# Body capacitance of a circular wire

**Premises.** An infinitely long wire of radius $R$ and uniform permittivity $\varepsilon_s$ holds electrons of charge $-Q$ per length, $Q>0$, and no other charge. They occupy one subband and interact through their mean electrostatic field. With $x=r/R$, the charge density is $-Qf(x)/(\pi R^2)$, where the squared envelope $f\ge 0$ is prescribed and bounded. The enclosed fraction is

$$P(x)=2\int_0^x f(y)\,y\,dy,\qquad P(1)=1 .$$

"Frozen" means that $f$ does not change with $Q$. Wires of different radius are compared at the same $f(x)$. All capacitances are per length.

**Which potential counts.** Let $v(x)=\phi(1)-\phi(x)$ be the drop of the electrostatic potential from the surface inward. The energy of a frozen state shifts by the expectation value of $-q\phi$, with $q$ the elementary charge. The body capacitance is therefore defined by the charge-weighted drop:

$$\frac{1}{C_b}=\frac{d\bar v}{dQ},\qquad \bar v=\int_0^1 v\,P'\,dx .$$

**Where the square comes from.** Gauss's law supplies one factor of $P$:

$$-\frac{dv}{dx}=\frac{Q}{2\pi\varepsilon_s}\,\frac{P(x)}{x}.$$

The weighting supplies the other. Integrate $\bar v$ by parts; the boundary terms vanish because $P(0)=0$ and $v(1)=0$. Since $P$ is frozen, $\bar v$ is proportional to $Q$, and

$$\boxed{\frac{1}{C_b}=\frac{J}{2\pi\varepsilon_s},\qquad J=\int_0^1\frac{P^2}{x}\,dx .}$$

Uniform charge has $P=x^2$ and $J=1/4$, so $1/C_b=1/(8\pi\varepsilon_s)$.

**Why the radius drops out.** The field has magnitude $\mathcal E=QP/(2\pi\varepsilon_sRx)$. At fixed $Q$ and $x$ its square scales as $R^{-2}$, while the area element scales as $R^2$. The field energy per length inside the wire thus contains no $R$:

$$U=\frac{\varepsilon_s}{2}\int_0^R\mathcal E^2\,2\pi r\,dr=\frac{Q^2}{2C_b}.$$

**The smallest model.** A single normalised basis function has no adjustable shape, so take two:

$$f=f_0+af_1,\qquad f_0=1,\qquad f_1=1-2x^2,\qquad |a|\le 1 .$$

The function $f_1$ carries no net charge; positive $a$ moves electrons toward the axis. Write $v=Q(w_0+aw_1)/(2\pi\varepsilon_s)$. Poisson's equation becomes $(xw_i')'/x=-2f_i$, and the solutions regular on the axis with $w_i(1)=0$ are

$$w_0=\tfrac12(1-x^2),\qquad w_1=\tfrac14(1-x^2)^2 .$$

Weighting each potential with each density gives the matrix

$$M_{ij}=2\int_0^1 f_i\,w_j\,x\,dx,\qquad M=\begin{pmatrix}1/4&1/12\\ 1/12&1/24\end{pmatrix}.$$

Then $\bar v=Q(M_{00}+2aM_{01}+a^2M_{11})/(2\pi\varepsilon_s)$, so that

$$\frac{1}{C_b}=\frac{1}{8\pi\varepsilon_s}\left(1+\frac{2a}{3}+\frac{a^2}{6}\right).$$

**Comparison with the general statement.** The model encloses $P=x^2+ax^2(1-x^2)$. The boxed integral gives $J=1/4+a/6+a^2/24$, the same polynomial as the solution of Poisson's equation, for every allowed $a$ and every $R$.

**A factor of two.** At $a=0$ the drop to the axis is $v(0)=Q/(4\pi\varepsilon_s)$, twice $\bar v$. A capacitance defined by the axis potential would be $4\pi\varepsilon_s$. The one that governs the subband energy is $8\pi\varepsilon_s$.

**What "nearly uniform" changes.** For any allowed envelope, expand $P^2$ about $P=x^2$. Integration by parts gives $\int_0^1 2xP\,dx=1-\langle x^2\rangle$, where $\langle x^2\rangle=\int_0^1x^2P'\,dx$. Hence

$$J=\frac14+\left(\frac12-\langle x^2\rangle\right)+\int_0^1\frac{(P-x^2)^2}{x}\,dx .$$

The first-order correction is fixed by the mean-square radius of the charge, and the remainder cannot be negative. In the model $\langle x^2\rangle=1/2-a/6$, and the remainder is $a^2/24$.

**Its place in the gate capacitance.** A coaxial, charge-free oxide of thickness $t$ and permittivity $\varepsilon_{ox}$ under a metal gate has $C_{ox}=2\pi\varepsilon_{ox}/\ln(1+t/R)$. At gate voltage $V_G$ the subband edge lies at

$$E=E_0-q\left(V_G-\frac{Q}{C_{ox}}-\frac{Q}{C_b}\right),$$

with $E_0$ independent of bias. Hold the Fermi level $E_F$ fixed and define the quantum capacitance $C_q=q\,dQ/d(E_F-E)$. Differentiation gives

$$\frac{dV_G}{dQ}=\frac1{C_{ox}}+\frac1{C_b}+\frac1{C_q}.$$

The body's share of the electrostatic drop $Q/C_{ox}+Q/C_b$ is $s=C_{ox}/(C_{ox}+C_b)$.

**Numbers for a germanium wire.** Assign the wire the bulk static dielectric constant of germanium, $\varepsilon_s/\varepsilon_0=$ 16.2 (compiled value, Ioffe Institute). Uniform charge then gives $C_b=$ 3.60 nF/m.

For an assumed shape parameter $a=$ 0.1, the linear term raises $1/C_b$ by 6.67 % and the quadratic term by a further 0.167 %, giving $C_b=$ 3.37 nF/m.

Take 0.5 electrons per nm, and an assumed oxide with $t=$ 2 nm and $\varepsilon_{ox}/\varepsilon_0=$ 20. The table lists the model's results, with $\bar v=2U/Q$ evaluated from the field at each radius.

| $R$ (nm) | Field just inside the surface (kV/cm) | $\bar v$ (mV) | $C_{ox}$ (nF/m) | $s$ |
|---|---|---|---|---|
| 3 | 296 | 23.7 | 2.18 | 0.392 |
| 6 | 148 | 23.7 | 3.87 | 0.534 |
| 12 | 74.1 | 23.7 | 7.22 | 0.681 |

Doubling the radius halves the field and doubles the distance over which it acts, leaving $\bar v$ unchanged. Because $C_{ox}$ grows with $R$ while $C_b$ stays fixed, the body takes a larger share of the electrostatic drop in the wider wire.

The plot below shows $C_b$, $C_{ox}$ and their series combination against $R$ for the germanium wire, with $a=$ 0.1, $t=$ 2 nm and $\varepsilon_{ox}/\varepsilon_0=$ 20 held fixed. The body capacitance stays at 3.37 nF/m, and the rising $C_{ox}$ crosses it at $R=$ 5.12 nm, where $s=1/2$. In narrower wires the oxide takes most of the electrostatic drop; in wider ones the body does, and the series capacitance bends over, remaining below $C_b$.

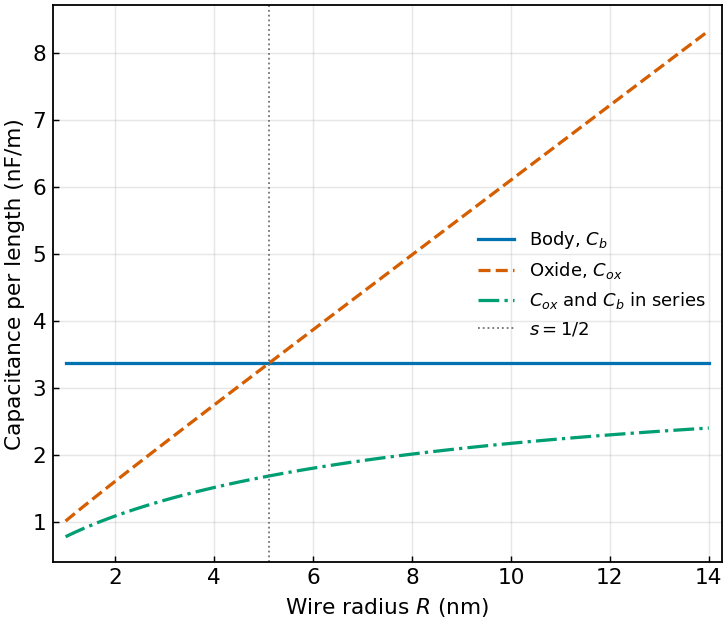

